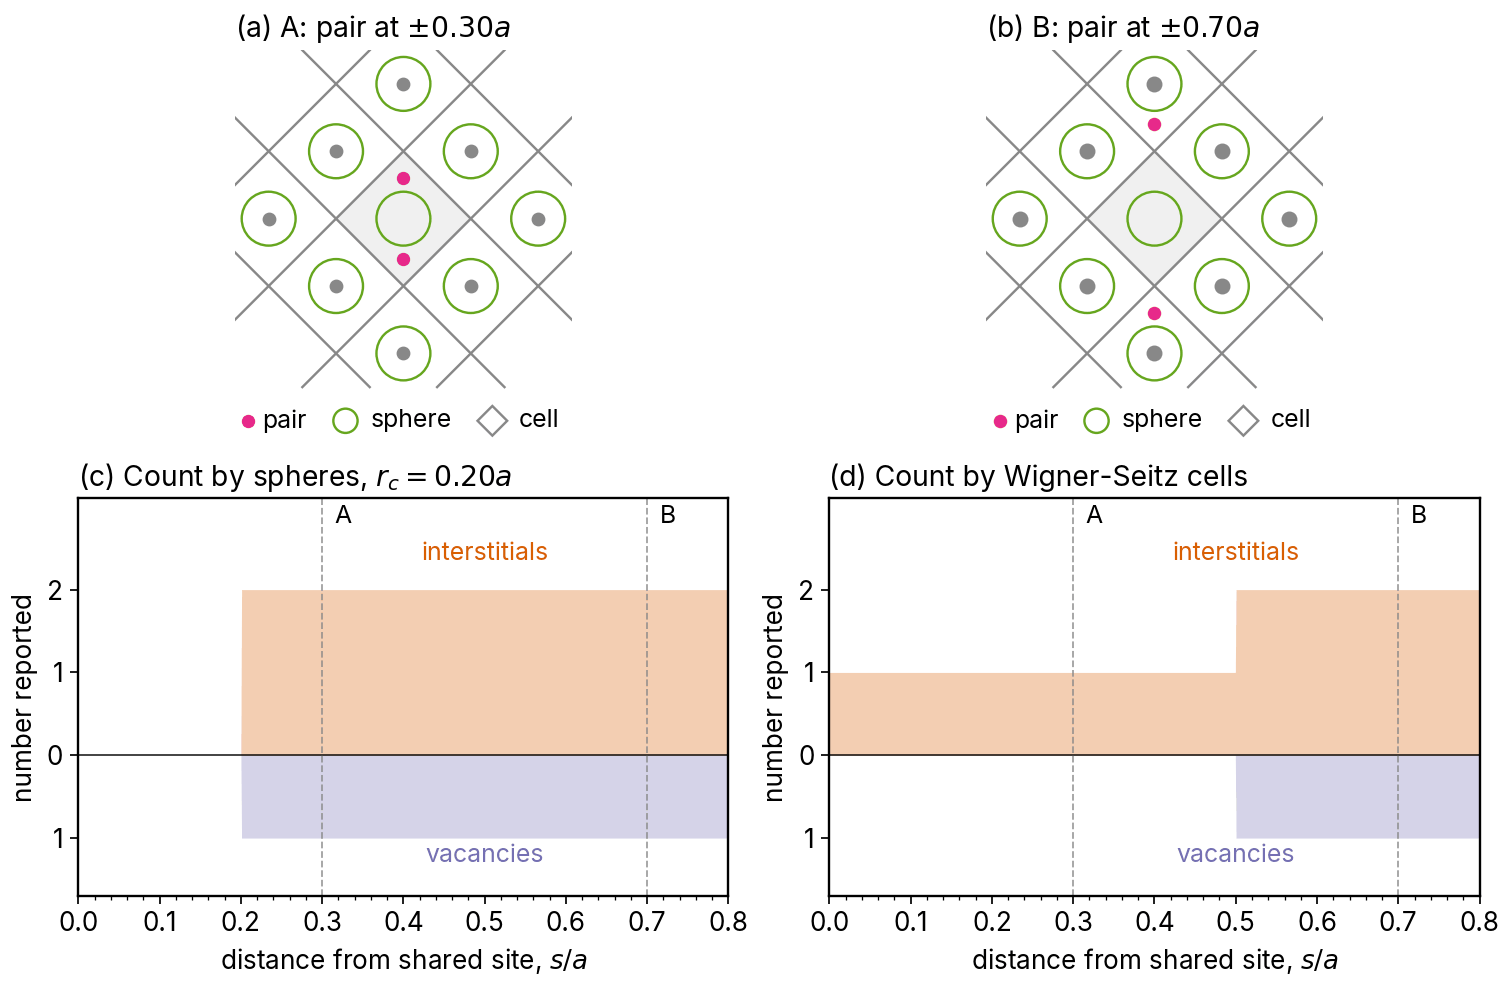

Four panels follow two atoms that share one site of a face-centred cubic crystal. They move apart symmetrically, each at distance $s$ from the site, while all other atoms stay on theirs. This is a geometrical construction in an unrelaxed lattice, with lattice constant $a$.

The upper panels show a slice through the crystal. Grey lines divide it into diamonds, the cross-sections of the Wigner-Seitz cells. Each diamond has a green circle at its centre, a capture sphere of radius $r_c = 0.20a$. Eight grey atoms sit at the centres of the surrounding circles. The central diamond is shaded and its circle is empty. The pair is magenta, one atom directly above the centre and one below. In (a), at $\pm0.30a$, both lie outside the circle but inside the shaded diamond. In (b), at $\pm0.70a$, they have passed its top and bottom corners and lie in the next diamonds, just short of the circles there.

The lower panels plot the reported defects against $s/a$ from 0 to 0.8, with interstitials as an orange band above zero and vacancies as a violet band below. Dashed lines mark the two arrangements, A and B. The sphere count (c) is blank up to 0.2, then shows two interstitials and one vacancy all the way to the right edge. The Wigner-Seitz count (d) starts at one interstitial and no vacancy, and steps to two and one at 0.5.

**What it means**

Follow the upper atom outward; its partner mirrors every step. At first both atoms share a sphere. No atom is outside and no sphere is empty, so the sphere method misses the added atom altogether. At $s = 0.2a$ both leave together, and the report jumps to three defects.

Now compare (a) and (b) by their circles alone. Each drawing has one empty circle and two magenta atoms between circles, so both score two and one. That is why (c) stays flat from A to B. The diamonds separate them. In (a) the shaded diamond holds both magenta atoms, one too many, and no diamond is empty. In (b) the shaded diamond is empty, and each magenta atom shares a diamond with a grey one.

The change comes at $s = 0.5a$, where the atom reaches the diamond's corner, the octahedral site, equally far from six lattice sites. There (d) steps up to match (c). In a relaxed model of copper the pair settles at $0.306a$, close to A.

One more step lies just past the plotted range. In (b) only $0.10a$ separates each magenta atom from the next circle. Once both have crossed that gap, the spheres would report no interstitials and one vacancy: a net loss of one atom, in a crystal that has gained one. The two surplus atoms are hidden in doubly filled spheres.